Ion tilt from a sloping sheath: a wedge model you can solve

A flat wafer carries an oxide/nitride stack in which memory-channel holes are etched. If the sheath above it is thicker on one side, the ions arrive tilted. One ion in a wedge-shaped sheath suffices to find the tilt. Cover the text below each question until you have answered it.

1. Premises and conventions

The wafer surface is z = 0, z points up into the plasma, and x runs along the wafer. The plasma edge of the sheath lies at z = s(x). The voltage is steady, the ions are singly charged with mass M, and they cross the sheath without collisions. They leave the edge with vanishing entry speed, on the branch of the motion that moves away from the edge. The electron density inside the sheath is set to zero. The potential φ is zero at the edge and negative at the wafer.

Tilt is measured from the downward normal. It is positive if the ion moves toward +x, so that tan θ = v_x/|v_z|.

The fractional depth below the edge is

u = 1 − z/s(x),

with u = 0 at the edge and u = 1 at the wafer. For constant s, the Child-law sheath has

φ = −V u^(4/3), |v_z| = v₀ u^(2/3), ½ M v₀² = eV.

Poisson's equation with the ion charge density J/|v_z| then fixes the ion current density:

J = (4/9) ε₀ V v₀/s².

Now let the edge slope: s = g x, with constant g > 0 and x > 0. This is the wedge. Its thicker side is toward +x.

Predict: in which direction does an ion begin to move at the edge, and is its tilt at the wafer larger or smaller than there?

The edge is an equipotential, so the force close to it points along its normal. The downward normal of the line z = g x has the direction (g, −1), which gives tan θ = g, toward the thicker side. The wafer is also an equipotential, and close to it the force is vertical. The ion therefore gains downward speed there without gaining sideways speed, and the tilt shrinks. What remains is to find by how much.

2. One function that holds all the orbits

Write p₀ = M v₀. In a flat sheath the momentum p_z = −p₀ u^(2/3) is the z-derivative of

W = (3/5) p₀ s u^(5/3).

Keep this function in the wedge, with s = g x and u = 1 − z/(g x), and define the ion momentum as the gradient of W.

Predict: W depends on x in two places, through s and through u. Do the two contributions to p_x have the same sign?

They do. At fixed z, ∂u/∂x = z/(g x²) = g(1 − u)/s, which is not negative inside the sheath. Hence

p_x = p₀ g [(3/5) u^(5/3) + u^(2/3)(1 − u)]
    = p₀ g u^(2/3) [1 − (2/5) u],

p_z = −p₀ u^(2/3).

A momentum field describes real motion if it obeys Newton's law in some potential. Along an orbit, p_x changes at the rate v_x ∂p_x/∂x + v_z ∂p_x/∂z. Because p is a gradient, ∂p_x/∂z = ∂p_z/∂x, so this rate equals ∂(½ p²/M)/∂x. The same holds for p_z. Newton's law is therefore satisfied if eφ = −½ p²/M, that is, if

φ = −V u^(4/3) {1 + g² [1 − (2/5) u]²}.

This is the model potential. It vanishes on the edge and has the constant value −V[1 + (9/25) g²] on the wafer, so both boundaries are equipotentials at any g.

3. The landing angle

Dividing the two momentum components gives the tilt at every depth:

tan θ = g [1 − (2/5) u].

Predict: what are the values at the edge, at half depth and at the wafer?

Edge, u = 0: tan θ = g
Half depth, u = 1/2: tan θ = (4/5) g
Wafer, u = 1: tan θ = (3/5) g

In the model potential the last line holds for any slope g, with no expansion. Neither M nor V appears in it. Both components of the momentum are proportional to p₀, which cancels from their ratio.

The factor 3/5 also has a simple meaning. It is the integral of u^(2/3) from 0 to 1, which is the depth average of the vertical speed divided by its value at the wafer.

4. Is the wedge still a Child-law sheath?

The model potential was chosen to make the orbits solvable. It must also agree with the charge that the ions carry.

Predict: at which power of g does the model first depart from a Child-law sheath of local thickness s(x)?

It departs at g². Check the three places where a departure could enter.

First, the bracket in φ differs from 1 by a term in g².

Second, each x-derivative of a function of u brings a factor g/s, while each z-derivative brings 1/s. The term ∂²φ/∂x² in Poisson's equation is thus of relative order g² compared with ∂²φ/∂z².

Third, the sideways current density is J g [1 − (2/5) u]. At fixed V, J varies as 1/s², so its relative change per unit length is −2(g/s). The x-derivative of the sideways current is therefore of order J g²/s. Over the thickness s it alters the vertical current by a relative amount of order g².

The potential, the charge and the current thus agree with the Child law through first order in g. The orbit result is exact in the stated potential, and its identification with a self-consistent sheath is a first-order result.

5. Comparison with a general, slowly varying sheath

Now drop the wedge and let s(x) be any smooth profile with |s′| ≪ 1 and s|s″| ≪ 1, where primes denote x-derivatives. Let also s²|s‴|, and likewise s^(n−1) |dⁿs/dxⁿ| for every n > 3, be negligible beside |s′|, so that the slope has no ripples on the scale of s. Keep V the same at all x. To first order the potential is the local Child form φ = −V u^(4/3), with u = 1 − z/s(x).

Predict: the sideways force contains the product u^(1/3)(1 − u). Where does it vanish?

It vanishes at both equipotentials, u = 0 and u = 1. In full,

M dv_x/dt = (4/3) eV u^(1/3) (1 − u) s′/s.

To this order the vertical motion is that of the flat sheath, du/dt = v₀ u^(2/3)/s. Dividing the two rates and using eV/M = ½ v₀² gives

dv_x/du = (2/3) v₀ s′ u^(−1/3) (1 − u).

Integration from the edge gives

v_x = v₀ s′ [u^(2/3) − (2/5) u^(5/3)].

With s′ = g this is the wedge result at every depth, not merely at the wafer. At u = 1 it yields the general statement:

tan θ = (3/5) ds/dx, toward the thicker side.

The integration from the edge to the wafer is plotted as the scaled sideways speed v_x/(v₀ s′) against the fractional depth u, together with the scaled vertical speed |v_z|/v₀. The two curves start out together at the edge, but the sideways speed levels off at 3/5, because its force vanishes at the wafer, while the vertical speed keeps rising to 1.

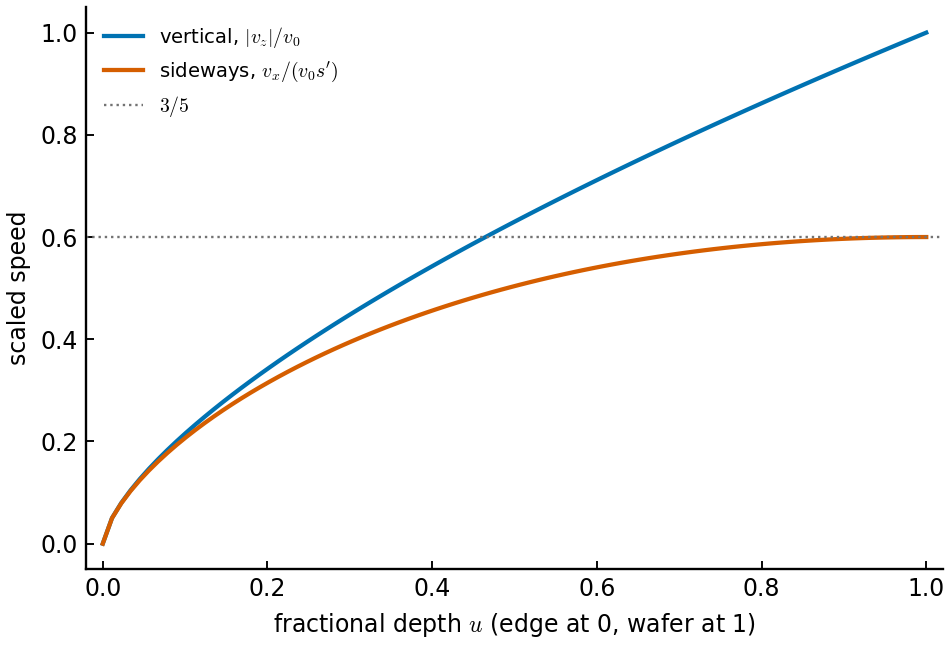

One more check concerns the word "local". On its way down the ion drifts sideways by s s′ times the integral of 1 − (2/5) u from 0 to 1, which is (4/5) s s′ to first order. Over that distance the thickness changes by the fraction (4/5) s′², and the slope changes by the fraction (4/5) s s″. Both are small under the premises, so s′ may be taken at the landing point.

6. From ion tilt to hole displacement

Let a hole of vertical depth H follow the direction in which ions enter its mouth. Assume that the slope stays constant during the etch, that there is no field inside the hole, and that its walls do not redirect the ions. The bottom is then displaced from the mouth by

D = H tan θ = (3/5) H ds/dx,

toward the thicker side of the sheath.

Predict: if the ion current density falls toward +x at constant V, which way do the hole bottoms move?

Since J varies as 1/s², the sheath is thicker where J is smaller. The bottoms move toward +x. If J falls by the fraction κ per unit length, then

ds/dx = κ s/2.

7. Numbers for a model stack

Take a channel hole of depth H = 8000 nm. The model plasma has an assumed voltage V = 5000 V, an assumed ion mass of 40 amu, an assumed ion current density of 2 mA/cm² at the point of interest, and an assumed fractional current decrease κ = 0.01 per cm toward +x.

Work in this order.

Impact speed scale: v₀ = 155 km/s
Sheath thickness: s = 12.4 mm
Sheath slope: g = 0.00618
Distance to the apex of the wedge: s/g = 200 cm
Tilt at the edge: 0.354 degrees
Tilt at the wafer: θ = 0.212 degrees
Displacement of the hole bottom: D = 29.7 nm
Sideways drift within the sheath: 0.0611 mm

The wafer voltage of the wedge model exceeds V by (9/25) g² V = 0.0688 V. This is the second-order difference from the flat Child law at the same s. All these values belong to the model plasma.

Predict: the voltage is doubled. By what factor does D change?

The question needs one more condition. If the slope ds/dx is held fixed, D does not change. If J and κ are held fixed instead, the thickness changes. The current law gives

s ∝ V^(3/4) M^(−1/4) J^(−1/2),

and the slope κ s/2 follows s. Doubling V then multiplies D by the factor 1.68, to 49.9 nm. Independence of voltage is thus a statement at given slope, not at given current gradient. The same distinction applies to the ion mass.

8. A last problem

Along a line through the wafer centre, let s = s₀ + c x²/2, with an assumed curvature c = 0.001 per cm and the centre at x = 0. The thickness s₀ is the value of s found in section 7, and H is unchanged. Predict the sign of the displacement on each side of the centre, then find its size at x = 10 cm.

Solution: the slope is c x. It is positive to the right of the centre and negative to the left, so the bottoms move outward on both sides. The displacement is

D(x) = (3/5) H c x,

which is 48 nm at the stated position. The slope there is 0.0100, and s₀ c = 0.00124, the two quantities that the slow-variation premises require to be small. The third and higher derivatives of s vanish.

Because D is proportional to x, the bottoms of equally spaced holes along this line are again equally spaced. Their spacing is larger than that of the mouths by the factor 1 + (3/5) H c. At the centre the displacement is zero: the tilt follows the slope of the sheath, not its thickness.